# The QED trace anomaly from weak to strong fields

**Student:** The anomaly contains no mass. Wouldn't an infinitely heavy electron then still affect weak fields?

**Lecturer:** Let's take that limit. Use Heaviside–Lorentz units, $\hbar=c=1$, metric $(+,-,-,-)$ and $\alpha=e^2/4\pi$, and subtract field-free vacuum values. The anomaly theorem reads

$$T^\mu{}_\mu=\frac{\beta}{2e}F^2+(1+\gamma_m)\,m\bar\psi\psi .$$

With renormalisation scale $Q$, lowest order gives $\beta=de/d\ln Q=e^3/12\pi^2$ and $\gamma_m=-d\ln m/d\ln Q=3\alpha/2\pi$. In a constant magnetic field $F^2=F_{\mu\nu}F^{\mu\nu}=2B^2$, so the first term is $A=\alpha B^2/3\pi$. We work to one loop, dropping $\gamma_m$ = 0.00348, which costs an extra $\alpha$ at fixed $eB$.

**Student:** Weak compared with what?

**Lecturer:** $B$ has mass dimension two, so the dimensionless parameters are $\alpha$ and $b=eB/m^2>0$. For electrons, $b=1$ means 4.41 × 10⁹ T. The Euler–Heisenberg Lagrangian, with charge renormalised at zero momentum, is

$$\mathcal L=-\frac{B^2}{2}+\frac A2f(b),\qquad f=-3\int_0^\infty\frac{dt}{t^3}\,e^{-t/b}\left(t\coth t-1-\frac{t^2}{3}\right).$$

The energy density is $-\mathcal L$. Varying the volume at fixed flux gives pressures $\mathcal L$ along the field and $\mathcal L-B\partial_B\mathcal L$ across it. Hence

$$T^\mu{}_\mu=2B\partial_B\mathcal L-4\mathcal L=Abf'=A(1-h),$$

$$h(b)=\frac3b\int_0^\infty\frac{dt}{t^2}\,e^{-t/b}(t\coth t-1).$$

**Student:** You split that to resemble the theorem.

**Lecturer:** Compute $m\langle\bar\psi\psi\rangle=-m\partial_m\mathcal L$ separately, at fixed bare charge and fixed cutoff on the proper time $t/eB$, hence without the charge subtraction $t^2/3$. You get $-Ah$. The remainder, $A$, is the anomaly.

For $b\ll1$, integrating $t\coth t=1+t^2/3-t^4/45+2t^6/945-\dots$ termwise gives the asymptotic series

$$f=\frac{b^2}{15}\left(1-\frac{4b^2}{7}+\dots\right),\qquad 1-h=\frac{2b^2}{15}\left(1-\frac{8b^2}{7}+\dots\right).$$

The mass term cancels the anomaly at order $B^2$. What survives is the Euler–Heisenberg quartic term $2\alpha^2B^4/45m^4$, with a trace four times that, vanishing as $m\to\infty$. At 10 T the trace is 6.84 × 10⁻¹⁹ times $A$. Compare the series with the integral:

| $b$ | $15f/b^2$, integrated | $1-4b^2/7$ |
|---|---|---|
| 0.05 | 0.99858 | 0.99857 |
| 0.1 | 0.99440 | 0.99429 |
| 0.3 | 0.95555 | 0.94857 |

**Student:** If it cancels, where does the coefficient show?

**Lecturer:** At $b\gg1$. Binet's formula, with $z=1/2b$, gives

$$h=12z\left[\ln\Gamma(z)-\left(z-\tfrac12\right)\ln z+z-\tfrac12\ln2\pi\right]\simeq\frac3b\ln\frac b\pi ,$$

using $\Gamma(z)\simeq1/z$. The trace tends to $A$. Integrating $bf'=1-h$,

$$f\simeq\ln b+C+\frac3b\left(\ln\frac b\pi+1\right),$$

where $C=f(1)-\int_1^\infty h\,db/b$ = −2.292. The leading loop term is therefore $(\alpha/3\pi)(B^2/2)\ln(eB/m^2)$.

**Student:** So the crossover is at $b=1$?

**Lecturer:** Define it by $h=1/2$. Substituting $t=bu$ and using $(t\coth t-1)/t^2=\sum_{n\ge1}2/(t^2+n^2\pi^2)$ shows that $h$ falls monotonically from one to zero. The unique root is $b$ = 8.09, or 3.57 × 10¹⁰ T.

The field $b$ runs logarithmically across the plot, which shows the one-loop trace $1-h$ and the magnitude $h$ of the mass term, both in units of $A$ and computed from Binet's formula. In weak fields the mass term cancels the anomaly almost completely, and at $b=1$ it still removes most of it. Beyond the crossing at $b$ = 8.09 it dies away, eventually as $(3/b)\ln(b/\pi)$, and the trace approaches the anomaly alone.

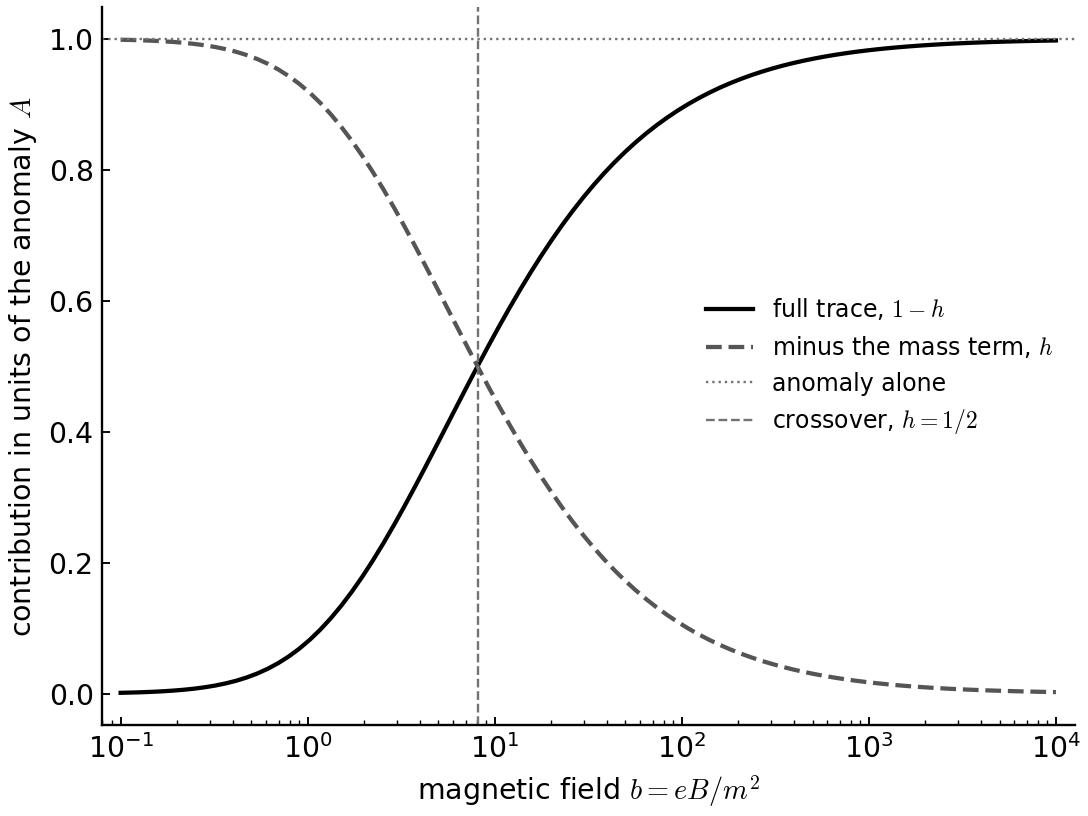

That root is independent of $\alpha$, which sets a second scale. The loop term relative to Maxwell's has size $\alpha f/3\pi$, which our expansion presumes small. It reaches one at $\ln b\simeq3\pi/\alpha-C$, that is, $\log_{10}b$ = 562.

**Student:** Then weak fields never reveal $\beta$?

**Lecturer:** They do if something couples to the mass term alone. Let a scalar $\phi$ replace $m$ by $m(1+\phi/v)$, with $v$ a fixed mass scale and $|\phi|\ll v$. For constant $\phi$,

$$\delta\mathcal L=-\frac\phi v\,m\langle\bar\psi\psi\rangle=\frac\phi vAh=\frac{\alpha}{6\pi}\frac\phi vF^2\left(1-\frac{2b^2}{15}+\dots\right).$$

By Lorentz invariance, the leading term is the two-photon vertex for scalar mass and momenta far below $m$. Its coefficient is $\beta/2e=\alpha/6\pi$ = 3.87 × 10⁻⁴. The cancellation that removes a heavy electron from the trace thus fixes a scalar coupling independent of $m$.